\section*{Guiding strength and centring rule versus stripe width}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Upright, symmetric A--B lamellae of period $L_0$ run parallel to a flat stripe of width $w$. Each domain is $L_0/2$ wide.
\item Here A is PS and B is PMMA, with $L_0=28$ nm and $w=14$ nm.
\item The pattern is rigid and its domain walls are sharp. Moving it sideways changes the energy through its contact with the substrate alone.
\item On the stripe, A and B have surface energies $\gamma_A$ and $\gamma_B$ per unit area. The contrast is
\begin{equation}
G=\gamma_B-\gamma_A>0 .
\end{equation}
\item On the background both blocks have the same surface energy $\gamma_0$ (neutral background).
\item The coordinate $x$ runs across the stripe, with $x=0$ at its centre. All energies $E$ are per unit length along the stripe, within a window of fixed total width.
\end{itemize}

``A-centred'' means that the middle of an A domain lies at $x=0$; ``B-centred'' means the same for a B domain. The two patterns differ by a shift of $L_0/2$, which swaps A and B everywhere.

\subsection*{2. Model: two cells and one sign}

Cut one period into two cells:
\begin{equation}
C:\ -\frac{L_0}{4}<x<\frac{L_0}{4},\qquad
O:\ \frac{L_0}{4}<x<\frac{3L_0}{4},
\end{equation}
and repeat both with period $L_0$. One sign $\sigma$ describes the pattern:
\begin{itemize}
\item $\sigma=+1$: A fills the $C$ cells and B the $O$ cells (A-centred).
\item $\sigma=-1$: B fills the $C$ cells and A the $O$ cells (B-centred).
\end{itemize}

Let $c_C$ and $c_O$ be the parts of the stripe width that lie under $C$ cells and under $O$ cells, so $c_C+c_O=w$. The stripe contributes
\begin{equation}
E_+=c_C\gamma_A+c_O\gamma_B,\qquad
E_-=c_C\gamma_B+c_O\gamma_A .
\end{equation}
The background adds the same energy to both. Subtracting,
\begin{equation}
E_+-E_-=-G\,D(w),\qquad D(w)=c_C-c_O .
\end{equation}
Both levels follow from one formula,
\begin{equation}
E_\sigma=\bar E-\frac{G D(w)}{2}\,\sigma ,
\end{equation}
where $\bar E$ is their mean. The problem is now one of counting covered lengths.

\subsection*{3. Closed solution}

Widen the stripe symmetrically from zero.

\begin{itemize}
\item $0\le w\le L_0/2$: the stripe stays inside the central $C$ cell. Hence $c_C=w$ and $c_O=0$.
\item $L_0/2\le w\le 3L_0/2$: the central cell is fully covered, and the added width enters the two neighbouring $O$ cells. Hence $c_C=L_0/2$ and $c_O=w-L_0/2$.
\item $3L_0/2\le w\le 2L_0$: both neighbouring $O$ cells are full, and the added width enters the next $C$ cells. Hence $c_O=L_0$ and $c_C=w-L_0$.
\end{itemize}

Therefore
\begin{equation}
D(w)=
\begin{cases}
w, & 0\le w\le L_0/2,\\
L_0-w, & L_0/2\le w\le 3L_0/2,\\
w-2L_0, & 3L_0/2\le w\le 2L_0 .
\end{cases}
\end{equation}

The centring rule is the sign of $D$:
\begin{itemize}
\item $0<w<L_0$: $D>0$, and the A-centred pattern has the lower energy.
\item $w=L_0$: $D=0$, and the two patterns have equal energy.
\item $L_0<w<2L_0$: $D<0$, and the B-centred pattern has the lower energy, although the stripe still prefers A.
\item $w=2L_0$: $D=0$ again.
\end{itemize}

The reversal has a direct count behind it. At $w=3L_0/2$ the stripe covers one $C$ cell and two $O$ cells. Placing B at the centre puts A on two of the three cells.

\subsection*{4. Numbers}

Take an assumed contrast $G=3$ meV/nm$^2$. The stripe of 14 nm is half a period wide, so $D=L_0/2$ and
\begin{equation}
E_+-E_-=-42\ \text{meV/nm}.
\end{equation}

To turn the levels into probabilities, let a segment of assumed length $\ell=5$ nm along the stripe choose its sign as one unit, independently of its neighbours, at $T=500$ K. The Boltzmann weights of the two states give
\begin{equation}
P_+=\frac{1}{1+\exp\!\left(-G D\ell/k_BT\right)},\qquad
P_-=1-P_+,
\end{equation}
and the mean sign is
\begin{equation}
\langle\sigma\rangle=P_+-P_-=\tanh\frac{G D\ell}{2k_BT}.
\end{equation}

With $L_0$, $G$, $\ell$ and $T$ held fixed, the model gives:

\begin{center}
\begin{tabular}{cccccc}
\hline
$w/L_0$ & $w$ (nm) & $D$ (nm) & $E_+-E_-$ (meV/nm) & $P_+$ & lower state\\
\hline
$1/4$ & 7.0 & 7.0 & $-21.0$ & 0.9196 & A-centred\\
$1/2$ & 14.0 & 14.0 & $-42.0$ & 0.9924 & A-centred\\
$3/4$ & 21.0 & 7.0 & $-21.0$ & 0.9196 & A-centred\\
$1$ & 28.0 & 0 & 0 & $1/2$ & neither\\
$5/4$ & 35.0 & $-7.0$ & $21.0$ & 0.0804 & B-centred\\
$3/2$ & 42.0 & $-14.0$ & $42.0$ & 0.0076 & B-centred\\
$7/4$ & 49.0 & $-7.0$ & $21.0$ & 0.0804 & B-centred\\
\hline
\end{tabular}
\end{center}

The rows for $1/4$ and $3/4$ agree because $D(L_0-w)=D(w)$ for $0\le w\le L_0$. The row for $3/2$ has the same strength as the row for $1/2$, with the opposite centring.

The two levels cross at $w=L_0$, where the lower state changes from A-centred to B-centred, and they lie farthest apart at $w=L_0/2$ and $w=3L_0/2$. Plotted are the energies $E_\sigma-\bar E$ of both states against $w/L_0$, with $L_0=28$ nm and $G=3$ meV/nm$^2$ held fixed.

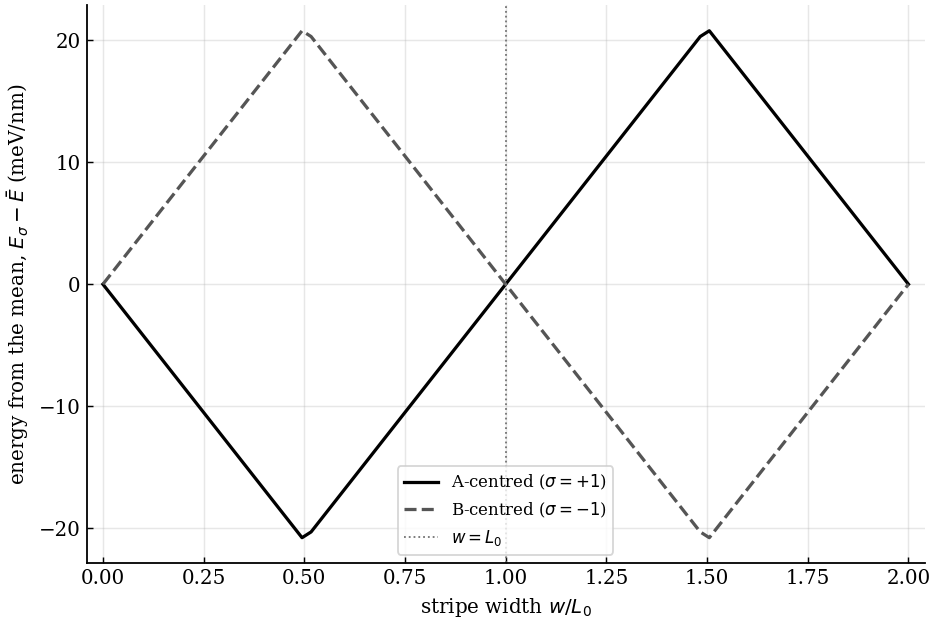

\subsection*{5. Comparison with the general statement}

The model admits two positions. Now let the rigid lamellae take any position, with the middle of an A domain at $x=u$. Define
\begin{equation}
q(x)=\operatorname{sgn}\cos kx,\qquad k=\frac{2\pi}{L_0},
\end{equation}
which is $+1$ in A and $-1$ in B when an A domain is centred at zero. The values at the walls do not affect the integrals. The A length minus the B length on the stripe is
\begin{equation}
Q_w(u)=\int_{-w/2}^{w/2}q(x-u)\,dx ,
\end{equation}
and the energy is
\begin{equation}
E(u)=\bar E-\frac{G}{2}\,Q_w(u).
\end{equation}

\paragraph{Same $D$.} A shift by $L_0/2$ reverses $q$, so $Q_w(L_0/2)=-Q_w(0)$. Thus
\begin{equation}
E(0)-E(L_0/2)=-G\,Q_w(0),\qquad D(w)=Q_w(0).
\end{equation}
Since $q$ is even, differentiation with respect to $w$ gives, away from the jumps,
\begin{equation}
\frac{dD}{dw}=q\!\left(\frac w2\right)=\operatorname{sgn}\cos\frac{\pi w}{L_0},\qquad D(0)=0 .
\end{equation}
The slope is $+1$ up to $L_0/2$, $-1$ up to $3L_0/2$, and $+1$ from there to $2L_0$. Integration returns the three branches of the two-cell model.

\paragraph{Same preferred centre.} Away from the jumps,
\begin{equation}
\frac{dQ_w}{du}=q\!\left(u+\frac w2\right)-q\!\left(u-\frac w2\right).
\end{equation}
The cosines inside these two signs differ by
\begin{equation}
\cos k\!\left(u+\frac w2\right)-\cos k\!\left(u-\frac w2\right)
=-2\sin(ku)\,\sin\frac{\pi w}{L_0}.
\end{equation}
Take $0<u<L_0/2$, where $\sin ku>0$. For $0<w<L_0$ the difference is negative. The sign function never decreases as its argument grows, so $dQ_w/du\le0$, and $E$ cannot fall on the way from the A-centred to the B-centred position. For $L_0<w<2L_0$ the inequality is reversed. By mirror symmetry the same holds for negative $u$. The two model states are therefore a lowest and a highest state among all positions, and $G|D|$ is the full height of the guiding energy.

\paragraph{No guiding at $w=L_0$.} The stripe then spans one whole period. Whatever $u$ is, it carries $L_0/2$ of A and $L_0/2$ of B. So $Q_{L_0}(u)=0$, and no position is preferred.

\paragraph{What the two states leave out.} Write $w=L_0/2+\delta$ with $|\delta|<L_0/2$. For $0<u<L_0/2$ the slope $dQ_w/du$ equals $-2$ where $u+w/2$ lies in B and $u-w/2$ lies in A, that is, for
\begin{equation}
\frac{|\delta|}{2}<u<\frac{L_0}{2}-\frac{|\delta|}{2},
\end{equation}
and it is zero elsewhere. Hence $E$ is flat for $|u|\le|\delta|/2$, and then
\begin{equation}
E(u)-E(0)=G\left(|u|-\frac{|\delta|}{2}\right),\qquad
\frac{|\delta|}{2}\le|u|\le\frac{L_0}{2}-\frac{|\delta|}{2}.
\end{equation}
The total rise is $G(L_0/2-|\delta|)=GD$, as in the model.

At $\delta=0$ the flat part shrinks to a point. The stripe of 14 nm thus gives the largest $D$ and also a single lowest position per period, $u=0$.

\subsection*{6. Consequence for the stripe width}

Near half a period,
\begin{equation}
D=\frac{L_0}{2}-|\delta| .
\end{equation}
A stripe that is 2 nm too wide and one that is 2 nm too narrow lose the same guiding energy. In both cases $G D$ falls from 42 to 36 meV/nm, a loss of 14.3 percent. The lowest energy is then shared by all positions within $\pm1$ nm of the stripe centre.

\subsection*{7. Exercise}

Let the background have its own contrast $G_b$, defined like $G$ as the surface energy of B minus that of A. Use a window of $N$ whole periods that contains the stripe. Find $E_+-E_-$, and evaluate it for the stripe of 14 nm with an assumed $G_b=1$ meV/nm$^2$.

\textbf{Solution.} The window holds an A length $NL_0/2$ in either state. When the stripe gains an A length $D$, the background loses the same length. The two contributions are $-GD$ and $+G_bD$, so
\begin{equation}
E_+-E_-=-(G-G_b)\,D(w).
\end{equation}
The result is $-28$ meV/nm. The zeros of $D(w)$ stay where they were; the difference $G-G_b$ sets the strength, and its sign decides which block is centred for $0<w<L_0$.